\section{Quantum threshold shift of an undoped double-gate film}

Confinement raises the electron levels of a thin film above the conduction-band edge. To hold the same number of electrons as a film treated classically, the confined film needs a different gate voltage. This page derives the difference for a flat, nondegenerate body, works out the masses for (110) sidewalls, and finds the thin-film and thick-film limits.

\subsection{Premises and conventions}

The elementary charge is $q>0$, so an electron carries $-q$. The film fills $0<z<t$ and is unbounded in $x$ and $y$. For a fin, $t$ is the width between the sidewalls and $z$ is the sidewall normal.

\begin{enumerate}
\item Two identical gates at voltage $V_G$ face the film, each through an oxide of capacitance $C_{ox}$ per area. The body is undoped, and hole charge is left out.
\item The electrons are in equilibrium, with Fermi level $E_F$ set by a grounded source.
\item The body is flat: its conduction-band edge $E_c$ does not depend on $z$.
\item The electrons are nondegenerate, so a state of energy $\varepsilon$ has occupation $\exp[(E_F-\varepsilon)/k_BT]$.
\item The conduction band has six equivalent parabolic, ellipsoidal valleys on the $\langle100\rangle$ axes. The mass is $m_l$ along the valley axis and $m_t<m_l$ across it. Valleys do not couple.
\item In the quantum description the envelope function vanishes at $z=0$ and $z=t$. In the classical description the bulk density of states, with the same masses, applies throughout the film.
\item Threshold is the gate voltage at which the electron sheet density equals a chosen value $N_T$, the same in both descriptions.
\end{enumerate}

The threshold shift is $\Delta V_T=V_T^{qu}-V_T^{cl}$. A positive value means that confinement raises the threshold of this electron channel.

\subsection{From gate voltage to band edge}

Write the band edge as $E_c=E_{c0}-q\psi$, where $\psi$ is the body potential and $E_{c0}$ is a constant. The body charge per area is $-qN$. By symmetry each gate carries the balancing charge $qN/2$, so the voltage across each oxide is $qN/(2C_{ox})$. Hence
\begin{equation}
V_G=V_0+\psi+\frac{qN}{2C_{ox}} .
\label{gate}
\end{equation}
The constant $V_0$ collects the work-function difference and any fixed oxide charge, which are the same in both descriptions. At threshold $N=N_T$ in both, so the oxide term cancels as well:
\begin{equation}
\Delta V_T=\psi^{qu}-\psi^{cl}=\frac{E_c^{cl}-E_c^{qu}}{q} .
\label{dpsi}
\end{equation}
It remains to find the band edge that gives the density $N_T$ in each description.

\subsection{Classical sheet density}

With two spin states, one valley contributes the volume density
\begin{equation}
2\int\frac{d^3k}{(2\pi)^3}\,
e^{-\hbar^2(k_1^2/m_l+k_2^2/m_t+k_3^2/m_t)/2k_BT}
=2\sqrt{m_lm_t^2}\left(\frac{k_BT}{2\pi\hbar^2}\right)^{3/2}
\end{equation}
times $\exp[(E_F-E_c)/k_BT]$. The integral is a product of three Gaussian integrals. Six valleys give the effective density of states
\begin{equation}
N_c=12\sqrt{m_lm_t^2}\left(\frac{k_BT}{2\pi\hbar^2}\right)^{3/2},
\label{nc}
\end{equation}
and the flat film holds
\begin{equation}
N^{cl}=N_ct\,e^{(E_F-E_c)/k_BT} .
\label{ncl}
\end{equation}

\subsection{Subbands of a tilted valley}

A valley axis need not lie along the film normal. Let $w$ be the inverse-mass tensor of a valley in film coordinates, and let $\hat k=-i\,d/dz$. At in-plane wave vector $(k_x,k_y)$, measured from the valley centre, the envelope equation is
\begin{equation}
\frac{\hbar^2}{2}\left[w_{zz}\hat k^2+2b\hat k
+\sum_{\alpha,\beta=x,y}w_{\alpha\beta}k_\alpha k_\beta\right]\chi=E\chi,
\qquad b=w_{xz}k_x+w_{yz}k_y ,
\end{equation}
with $E$ measured from $E_c$. Complete the square:
\begin{equation}
w_{zz}\hat k^2+2b\hat k
=w_{zz}\left(\hat k+\frac{b}{w_{zz}}\right)^2-\frac{b^2}{w_{zz}} .
\end{equation}
The substitution $\chi=e^{-ibz/w_{zz}}\varphi$ turns the bracket $\hat k+b/w_{zz}$ into $\hat k$ acting on $\varphi$. The phase factor has modulus one, so $\varphi$ also vanishes at both walls, and $\varphi=\sin(n\pi z/t)$ with $n=1,2,\dots$. The energies are
\begin{equation}
E=E_n+\frac{\hbar^2}{2}\sum_{\alpha,\beta}u_{\alpha\beta}k_\alpha k_\beta,
\qquad E_n=\frac{\pi^2\hbar^2n^2}{2m_zt^2},
\qquad m_z=\frac{1}{w_{zz}},
\label{levels}
\end{equation}
where
\begin{equation}
u_{\alpha\beta}=w_{\alpha\beta}-\frac{w_{\alpha z}w_{\beta z}}{w_{zz}} .
\end{equation}
The tilt therefore changes the in-plane tensor from $w_{\alpha\beta}$ to $u_{\alpha\beta}$ and leaves a simple ladder of levels.

Define the in-plane density-of-states mass by $m_d=(\det u)^{-1/2}$. Eliminating the $z$ row from the determinant gives $\det w=w_{zz}\det u$. Since $\det w=1/(m_lm_t^2)$ in any orientation,
\begin{equation}
m_zm_d^2=m_lm_t^2 .
\label{product}
\end{equation}
A valley that is heavy along the normal is thus light in the plane, in the sense of its density of states.

\subsection{Masses for (110) sidewalls}

Take $z$ along $[110]$, $x$ along $[1\bar10]$ and $y$ along $[001]$. The valleys fall into two groups.

\textbf{Group A, four valleys.} These lie on the $[100]$ and $[010]$ axes, both at $45^\circ$ to the normal. The normal therefore averages the two inverse masses:
\begin{equation}
\frac{1}{m_{zA}}=\frac12\left(\frac1{m_l}+\frac1{m_t}\right),
\qquad m_{zA}=\frac{2m_lm_t}{m_l+m_t} .
\label{ma}
\end{equation}
Equation (\ref{product}) then gives
\begin{equation}
m_{dA}=\sqrt{\frac{m_t(m_l+m_t)}{2}} .
\end{equation}

\textbf{Group B, two valleys.} These lie on the $[001]$ axis, in the plane of the film. Hence
\begin{equation}
m_{zB}=m_t,\qquad m_{dB}=\sqrt{m_lm_t} .
\label{mb}
\end{equation}

Because $m_l>m_t$, the ratio $m_{zA}/m_{zB}=2m_l/(m_l+m_t)$ exceeds one. The lowest level of the film belongs to the fourfold group A.

\subsection{Quantum sheet density and the shift}

Rotate the in-plane axes so that $u$ is diagonal, with entries $1/m_1$ and $1/m_2$. Then $m_1m_2=m_d^2$, and one subband of one valley, with both spins, contributes
\begin{equation}
2\int\frac{d^2k}{(2\pi)^2}\,e^{-\hbar^2(k_1^2/m_1+k_2^2/m_2)/2k_BT}
=\frac{m_dk_BT}{\pi\hbar^2}
\end{equation}
times $\exp[(E_F-E_c-E_n)/k_BT]$. Let $j$ run over the levels of both groups, and let $g_j$ count the valleys that share level $j$. Spin is already in the prefactor and must not be counted again in $g_j$. The sheet density is
\begin{equation}
N^{qu}=S\,e^{(E_F-E_c)/k_BT},
\qquad
S=\sum_jg_j\frac{m_{dj}k_BT}{\pi\hbar^2}\,e^{-E_j/k_BT} .
\label{nqu}
\end{equation}

Set (\ref{ncl}) and (\ref{nqu}) equal to $N_T$ and solve each for the band edge:
\begin{equation}
E_c^{cl}=E_F+k_BT\ln\frac{N_ct}{N_T},
\qquad
E_c^{qu}=E_F+k_BT\ln\frac{S}{N_T} .
\end{equation}
In the difference $E_F$ and $N_T$ cancel, and (\ref{dpsi}) yields
\begin{equation}
\Delta V_T=\frac{k_BT}{q}\ln\frac{N_ct}{S}
=\frac{k_BT}{q}\ln\left[\frac{N_ct}
{\sum_jg_jm_{dj}k_BT\,e^{-E_j/k_BT}/(\pi\hbar^2)}\right] .
\label{main}
\end{equation}
Under the premises the shift depends neither on the chosen threshold density nor on the oxide.

\subsection{A form that shows the length scale}

For group $i=A,B$ define the thermal length
\begin{equation}
\Lambda_i=\hbar\sqrt{\frac{2\pi}{m_{zi}k_BT}} .
\label{lambda}
\end{equation}
Then $E_{in}/k_BT=\pi\Lambda_i^2n^2/(4t^2)$. Divide the contribution of one valley to $S$ by its classical share $N_ct/6$. By (\ref{product}) the masses combine so that the prefactor of the level sum becomes $\Lambda_i/t$. With
\begin{equation}
\rho(s)=s\sum_{n=1}^{\infty}e^{-\pi s^2n^2/4}
\label{rho}
\end{equation}
the shift reads
\begin{equation}
\Delta V_T=-\frac{k_BT}{q}\ln\left[
\frac23\,\rho\!\left(\frac{\Lambda_A}{t}\right)
+\frac13\,\rho\!\left(\frac{\Lambda_B}{t}\right)\right] .
\label{scaled}
\end{equation}
The weights are the fractions of valleys in each group.

The sign follows at once. The summand in (\ref{rho}) decreases with $n$, so the sum is less than $\int_0^\infty e^{-\pi s^2x^2/4}dx=1/s$. Thus $\rho(s)<1$, the bracket in (\ref{scaled}) is below one, and $\Delta V_T>0$ at every thickness.

\subsection{Thick and thin films}

\textbf{Thick film.} Poisson summation of the Gaussian series gives
\begin{equation}
\rho(s)=1-\frac s2+2\sum_{k=1}^{\infty}e^{-4\pi k^2/s^2} .
\label{poisson}
\end{equation}
As $s\to0$ the last sum vanishes faster than any power of $s$. Expanding the logarithm in (\ref{scaled}) to first order gives
\begin{equation}
\Delta V_T\to\frac{k_BT}{q}\,\frac{2\Lambda_A+\Lambda_B}{6t}
\qquad(t\to\infty).
\end{equation}
The shift fades as $1/t$, and the classical threshold is recovered.

\textbf{Thin film.} Let $E_1$ be the lowest level, which belongs to group A. Factor its term out of $S$:
\begin{equation}
S=\frac{4m_{dA}k_BT}{\pi\hbar^2}\,e^{-E_1/k_BT}(1+r),
\qquad
r=\sum_{j\neq1}\frac{g_jm_{dj}}{4m_{dA}}\,e^{-(E_j-E_1)/k_BT} .
\end{equation}
Every difference $E_j-E_1$ is positive and grows as $1/t^2$. Each term of $r$ therefore falls to zero as $t\to0$. The series converges at any fixed $t$ and its terms shrink as $t$ is reduced, so $r\to0$ too. The shift then approaches
\begin{equation}
\Delta V_T^{thin}=\frac{E_1}{q}
+\frac{k_BT}{q}\ln\frac{\pi\hbar^2N_ct}{4m_{dA}k_BT}
=\frac{E_1}{q}-\frac{k_BT}{q}\ln\frac{2\Lambda_A}{3t} .
\label{thin}
\end{equation}
The logarithmic term compares the states available in a classical film with those of a single subband. It is positive for $t>2\Lambda_A/3$ and negative for thinner films. Since $E_1$ grows as $1/t^2$, the ratio of the logarithmic term to $E_1/q$ tends to zero as $t\to0$. At any finite thickness $r>0$, so (\ref{thin}) lies above the full result (\ref{main}) by $(k_BT/q)\ln(1+r)$.

\subsection{Two bounds on the premises}

\textbf{Flat body.} Let the electrons now bend the bands, while the other premises stay. By symmetry the field vanishes at mid-film, and by Gauss's law it nowhere exceeds $qN_T/(2\epsilon)$, where $\epsilon$ is the permittivity of the body. The potential drop from surface to centre is then at most
\begin{equation}
\delta=\frac{qN_Tt}{4\epsilon} .
\label{delta}
\end{equation}
Measured from the surface band edge, the electron potential energy lies between 0 and $q\delta$. By the min-max theorem each level rises by an amount between 0 and $q\delta$. Both $S$ and $N_ct$ are thus reduced by factors between $e^{-q\delta/k_BT}$ and 1. The surface potential, which takes the place of $\psi$ in (\ref{gate}), rises by an amount between 0 and $\delta$ in each description. The shift changes by at most $\delta$.

\textbf{Nondegeneracy.} Let Fermi--Dirac occupation replace premise 4 in a flat body, and let $y$ be the Boltzmann factor of the lowest state. The true density is then between $1/(1+y)$ and 1 times the Boltzmann density. At fixed $N_T$ the band edge moves by at most $k_BT\ln(1+y)$. If $y_0<1$ is the factor computed with Boltzmann statistics, then $y\le y_0(1+y)$, so $1+y\le1/(1-y_0)$. With $y_0$ the larger of $N_T/(N_ct)$ and $N_Te^{-E_1/k_BT}/S$, the shift changes by at most $-(k_BT/q)\ln(1-y_0)$.

\subsection{Illustration: a model silicon fin}

Consider a fin of width 5 nm with (110) sidewalls at 400 K. The masses are assumed parameters of the model: $m_l=$ 0.92 and $m_t=$ 0.19 in units of the free-electron mass. The threshold density is assumed to be $N_T=$ 10¹¹ cm$^{-2}$; it enters the two bounds but not the shift. The results below are those of this model.

Equations (\ref{levels}) and (\ref{ma})--(\ref{mb}), with (\ref{lambda}), give:

\begin{center}
\begin{tabular}{lcc}
Quantity & Group A & Group B \\ \hline
Valleys & 4 & 2 \\
$m_z$ (free-electron masses) & 0.315 & 0.190 \\
$m_d$ (free-electron masses) & 0.325 & 0.418 \\
Lowest level (meV) & 47.8 & 79.2 \\
Thermal length (nm) & 6.64 & 8.55 \\
\end{tabular}
\end{center}

The thermal voltage $k_BT/q$ is 34.5 mV. The classical film has $N_ct=$ 2.11 × 10¹³ cm$^{-2}$, and the subband sum is $S=$ 5.97 × 10¹² cm$^{-2}$. Group A supplies 79.7 \% of this sum. Equation (\ref{main}) gives
\[
\Delta V_T=\frac{k_BT}{q}\ln\frac{N_ct}{S},
\]
which is 43.6 mV.

In the thin-film form (\ref{thin}), $E_1/q$ contributes 47.8 mV and the logarithm 4.2 mV, together 52.0 mV. The excess of 8.4 mV over the full result comes from the omitted subbands.

At which fin widths do the thin-film and thick-film forms describe the threshold shift? Both are plotted with the full result (\ref{main}) against $t$, at 400 K and with $m_l=$ 0.92 and $m_t=$ 0.19 free-electron masses held fixed. The full curve joins the thin-film form in narrow fins and approaches the $1/t$ line in wide ones, while at 5 nm it lies clearly between the two.

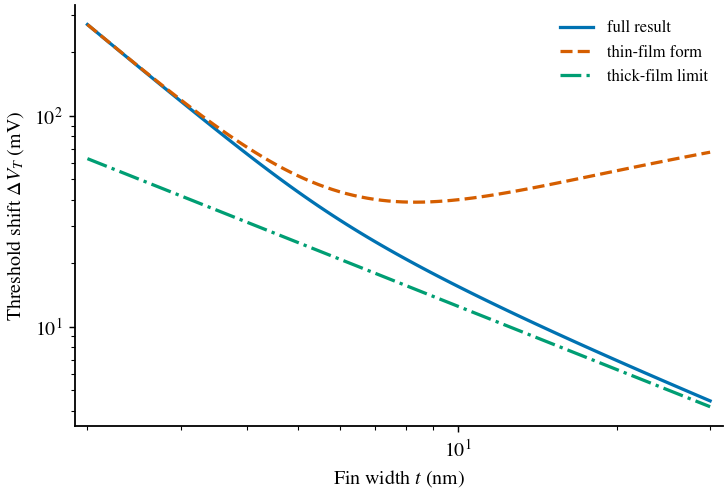

For the flat-body bound, the static dielectric constant of silicon is 11.7 (compiled value at 300 K, Ioffe Institute), carried over to the fin temperature as an assumption. Equation (\ref{delta}) gives $\delta=$ 1.93 mV, less than a tenth of the shift. The degeneracy bound is 0.164 mV, less than a hundredth of it. In this model fin, confinement raises the threshold by 43.6 mV.